FLOOR ETCH RATE IN A LONG SILICON TRENCH: SOLUTION KEY

Problem

A long rectangular trench of width w and depth L in silicon is etched by neutral radicals that enter from the gas above. Its side walls are inert.

(a) Find the ratio ρ of the floor etch rate to the rate on an open surface with the same sticking probability S, in terms of S and the transmission probability K of the trench.
(b) Set up the equation that determines K for a slot.
(c) Derive a closed expression for K by a variational estimate, and show on which side of the true value it lies.
(d) Evaluate ρ for w = 5 µm and L = 50 µm.

Premises and conventions

P1. Radicals inside the trench collide with surfaces and not with one another or with other gas molecules.

P2. The gas above the trench sends a uniform flux J₀ (radicals per area and time) through the mouth, with the cosine law of directions. A radical that leaves through the mouth does not return.

P3. The walls neither consume nor create radicals. Each radical that hits a wall leaves from the same place with the cosine law.

P4. A radical that hits the floor reacts with probability S, where 0 < S ≤ 1. Otherwise it leaves the floor with the cosine law. The re-emitted flux is taken as uniform over the floor width.

P5. The trench is so long that its end faces are left out: the cross-section is the same everywhere along its length. The depth is treated as fixed while the radical fluxes reach their steady state.

P6. The etch rate is proportional to the number of radicals that react per area and time, with the same factor on the floor and on the open surface.

K is the probability that a radical entering at the mouth reaches the floor plane before it returns to the mouth. "Floor flux" J means the total flux that strikes the floor, averaged over its width and including repeated impacts. The net flux consumed there is SJ.

Part (a): the floor balance

Step 1. Transmission in both directions.
For the definition of K, both end planes count as exits. Reflection of the channel about its half-depth plane exchanges mouth and floor and leaves the walls unchanged. By P2 and P4 the radicals start from either end with a uniform flux and the cosine law. The probability of passing from floor to mouth is therefore also K, and a radical re-emitted by the floor returns to the floor with probability 1 − K.

Step 2. Balance.
The mouth and the floor have equal areas, so fluxes may be compared directly. Radicals strike the floor either for the first time, with flux KJ₀, or after re-emission from the floor. The re-emitted flux is (1 − S)J, and a fraction 1 − K of it comes back:

J = KJ₀ + (1 − K)(1 − S)J.

Collecting J gives

J [1 − (1 − K)(1 − S)] = KJ₀.

The bracket equals K + S − KS, hence

J/J₀ = K/(K + S − KS).

Step 3. Ratio of etch rates.
The floor consumes SJ and the open surface consumes SJ₀. By P6,

ρ = SJ/(SJ₀) = K/(K + S − KS).

The factor S cancels in this quotient but remains in J itself. The fraction of entering radicals that react is Sρ, which is a different quantity from ρ.

Step 4. Check by counting visits.
A radical reaches the floor for the first time with probability K. Each visit is followed by another with probability (1 − S)(1 − K). The mean number of visits per entering radical is

K Σₙ [(1 − S)(1 − K)]ⁿ = K/[1 − (1 − S)(1 − K)], n = 0, 1, 2, …

This is J/J₀ again.

Step 5. Check by particle conservation.
Radicals leave through the mouth either without having reached the floor, with fraction 1 − K, or after re-emission, with fraction K(1 − S)ρ. Adding the reacted fraction gives

(1 − K) + K(1 − S)ρ + Sρ = 1 − K + ρ(K + S − KS) = 1.

Step 6. Limits and trends.
For S = 1, ρ = K: each radical that arrives reacts at once. For S → 0 at fixed K > 0, ρ → 1: the floor flux approaches the mouth flux. Differentiation gives

∂ρ/∂K = S/(K + S − KS)²,
∂ρ/∂S = −K(1 − K)/(K + S − KS)².

Thus ρ rises with K and, for 0 < K < 1, falls with S.

Part (b): the slot equation

Step 7. Directions in the cross-section.
Let φ be the angle from the surface normal within the cross-section, and let ψ be the elevation of the flight direction out of that plane. The cosine of the angle to the normal is cos ψ cos φ, and the solid angle element is cos ψ dψ dφ. The cosine law, integrated over ψ, gives

dP = (1/π) cos φ dφ ∫ cos²ψ dψ = ½ cos φ dφ = ½ d(sin φ),

where ψ runs from −π/2 to π/2.

Step 8. Flights from a wall.
Measure lengths in units of w. Let u be the depth below the mouth, 0 ≤ u ≤ a, with a = L/w. A flight from depth u on one wall to depth v on the other has sin φ = (v − u)/√(1 + (v − u)²). Differentiation with respect to v gives the probability per unit depth

k(v − u) = ½ [1 + (v − u)²]^(−3/2).

The probability of flying from depth u straight to the mouth is

g(u) = ½ [1 − u/√(1 + u²)],

and the probability of flying straight to the floor plane is g(a − u). These possibilities exhaust all flights:

∫₀ᵃ k(v − u) dv + g(u) + g(a − u) = 1. (1)

Step 9. Flights from the mouth.
A radical that enters at position y across the mouth, 0 ≤ y ≤ 1, reaches the floor directly with probability

½ [y/√(a² + y²) + (1 − y)/√(a² + (1 − y)²)].

The two terms have equal averages over y, so the direct transmission is

F = ∫₀¹ y/√(a² + y²) dy = √(1 + a²) − a.

The cosine law at a uniform mouth corresponds to equal intensity along all incoming rays. A wall element at depth u therefore receives the flux J₀ g(u) directly from the mouth.

Step 10. Equation for K.
Let p(u) be the probability that a radical leaving a wall at depth u reaches the floor plane before the mouth. By mirror symmetry it is the same for both walls. The next flight ends at the floor, at the mouth or on the opposite wall, so

p(u) = g(a − u) + ∫₀ᵃ k(v − u) p(v) dv. (2)

The entering radicals go directly to the floor or first hit one of two walls:

K = F + 2 ∫₀ᵃ g(u) p(u) du. (3)

For finite a, g(u) + g(a − u) has a positive minimum. By (1), the integral of k is then bounded by a number below 1, so repeated substitution in (2) converges to a unique solution.

Part (c): closed estimate of K

Step 11. Removing the constant part.
Write p = ½ + q and ⟨f, h⟩ = ∫₀ᵃ f(u) h(u) du. Define the operator A by

(Af)(u) = f(u) − ∫₀ᵃ k(v − u) f(v) dv.

Equation (1) says A1 = g(u) + g(a − u). Subtracting half of it from (2) gives

Aq = r, r(u) = ½ [g(a − u) − g(u)].

The function r is odd about u = a/2, and A preserves this symmetry. The unique solution q is therefore odd as well. Since

∫₀ᵃ g du = ½ [a − √(1 + a²) + 1] = ½(1 − F),

and since the oddness of q gives ⟨g, q⟩ = −⟨r, q⟩, equation (3) becomes

K = ½(1 + F) − 2⟨r, q⟩. (4)

Step 12. Positivity of A.
The kernel k is symmetric. Using f(u)f(v) = ½[f(u)² + f(v)²] − ½[f(u) − f(v)]² together with (1), one finds

⟨f, Af⟩ = ∫₀ᵃ f² [g(u) + g(a − u)] du + ½ ∫₀ᵃ∫₀ᵃ k(v − u) [f(u) − f(v)]² du dv. (5)

Both terms are nonnegative, and the first is positive unless f vanishes. Hence ⟨f, Ah⟩ is an inner product, and the Cauchy–Schwarz inequality applies to it.

Step 13. The bound.
Take the linear trial function t = u − a/2, which is odd about half depth. Then

⟨r, t⟩² = ⟨Aq, t⟩² ≤ ⟨q, Aq⟩ ⟨t, At⟩ = ⟨r, q⟩ ⟨t, At⟩.

Inserting the resulting lower bound on ⟨r, q⟩ in (4) gives

K ≤ Kᵥ, Kᵥ = ½(1 + F) − 2⟨r, t⟩²/⟨t, At⟩. (6)

Step 14. First integral.
Set B = √(1 + a²) and ℓ = arsinh a. Oddness of t gives ⟨r, t⟩ = −∫₀ᵃ g(u)(u − a/2) du. The two parts are

∫₀ᵃ u g du = ¼(a² − aB + ℓ),
(a/2) ∫₀ᵃ g du = ¼(a² − aB + a).

Their difference is

⟨r, t⟩ = ¼(a − ℓ).

Step 15. Second integral.
Insert f = t in (5). Since t² is even about half depth, the first term is

∫₀ᵃ (u − a/2)² [1 − u/√(1 + u²)] du
= a³/12 − a²B/12 + 2B/3 − 2/3 − aℓ/2 + a²/4.

This uses the integrals from 0 to a of u/√(1 + u²), u²/√(1 + u²) and u³/√(1 + u²), which are B − 1, ½(aB − ℓ) and B³/3 − B + 2/3.

In the second term the integrand depends on s = |u − v|. The pairs with separation s carry the weight 2(a − s), so that the term is

½ ∫₀ᵃ (a − s) s² (1 + s²)^(−3/2) ds
= ½ [a(ℓ − a/B) − (B + 1/B − 2)]
= aℓ/2 − B + 1.

The last line uses (a² + 1)/B = B. In the sum the terms with ℓ cancel:

⟨t, At⟩ = Q/12, Q = a³ + 3a² + 4 − (a² + 4)B.

Step 16. Result for the slot.
Substitution in (6) gives 2 · (1/16) · 12 = 3/2 as the prefactor, hence

Kᵥ = ½ [1 + √(1 + a²) − a] − (3/2)(a − arsinh a)²/Q.

This is an upper bound on K under the stated premises. Because ρ rises with K, inserting Kᵥ in the formula of part (a) gives an upper bound on ρ.

Part (d): numerical illustration

The trench has w = 5 µm and L = 50 µm. The model uses an assumed floor sticking probability S = 0.3 and an assumed open-surface etch rate of 100 nm/s.

Geometry:

a = L/w = 10
B = 10.0499
ℓ = 2.9982
F = 0.04988
Q = 258.81

Transmission probability:

Kᵥ = 0.2408

As a second determination, equation (2) is solved directly. Each wall is divided into N = 40 equal strips of scaled height δ = a/N with midpoints uᵢ = (i − ½)δ, i = 1, …, N. The integrals become sums:

pᵢ = g(a − uᵢ) + δ Σⱼ k(uⱼ − uᵢ) pⱼ,
K_N = F + 2δ Σᵢ g(uᵢ) pᵢ.

The solution of these linear equations gives K_N = 0.2413. It agrees with Kᵥ within 2 percent.

Etch-rate ratio from the closed expression:

ρ = Kᵥ/(Kᵥ + S − KᵥS) = 0.514

The strip value K_N gives ρ = 0.515, which also agrees within 2 percent.

Floor etch rate at this depth:

ρ × (open-surface rate) = 51.4 nm/s

The fraction of entering radicals that react at the floor is Sρ = 0.154. The remaining fraction, 0.846, leaves through the mouth.

How far does the floor etch rate fall behind the open-surface rate in deeper trenches? The plot shows ρ, calculated with Kᵥ, against the depth L at fixed width w = 5 µm for S = 0.1, 0.3 and 1. The ratio falls with depth on all three curves, and at the marked depth of 50 µm it is 0.241 for S = 1 but still 0.760 for S = 0.1.

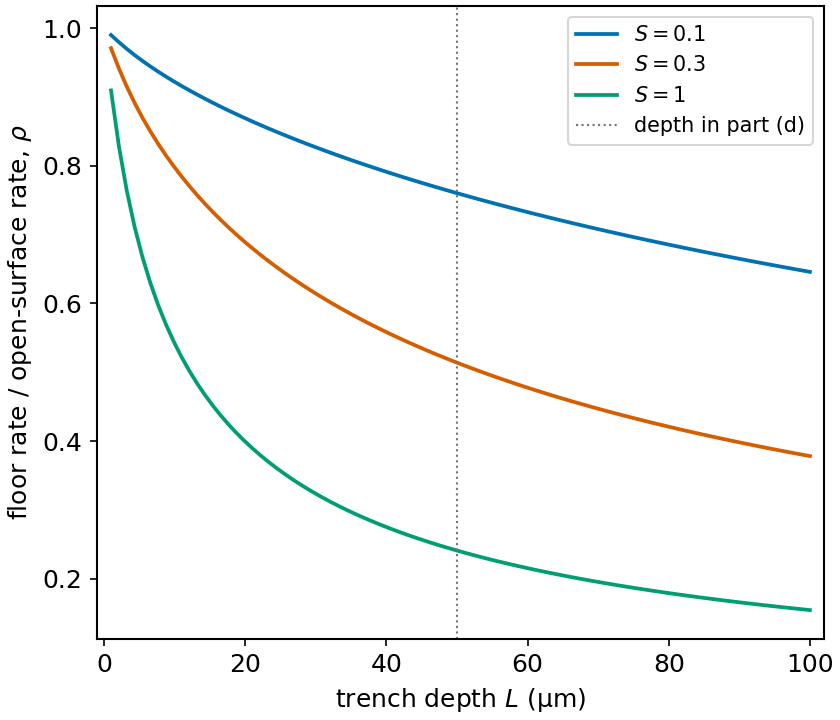

Answer: ρ = K/(K + S − KS). For the model silicon trench with the assumed sticking probability, ρ = 0.514, obtained from the slot value Kᵥ = 0.241.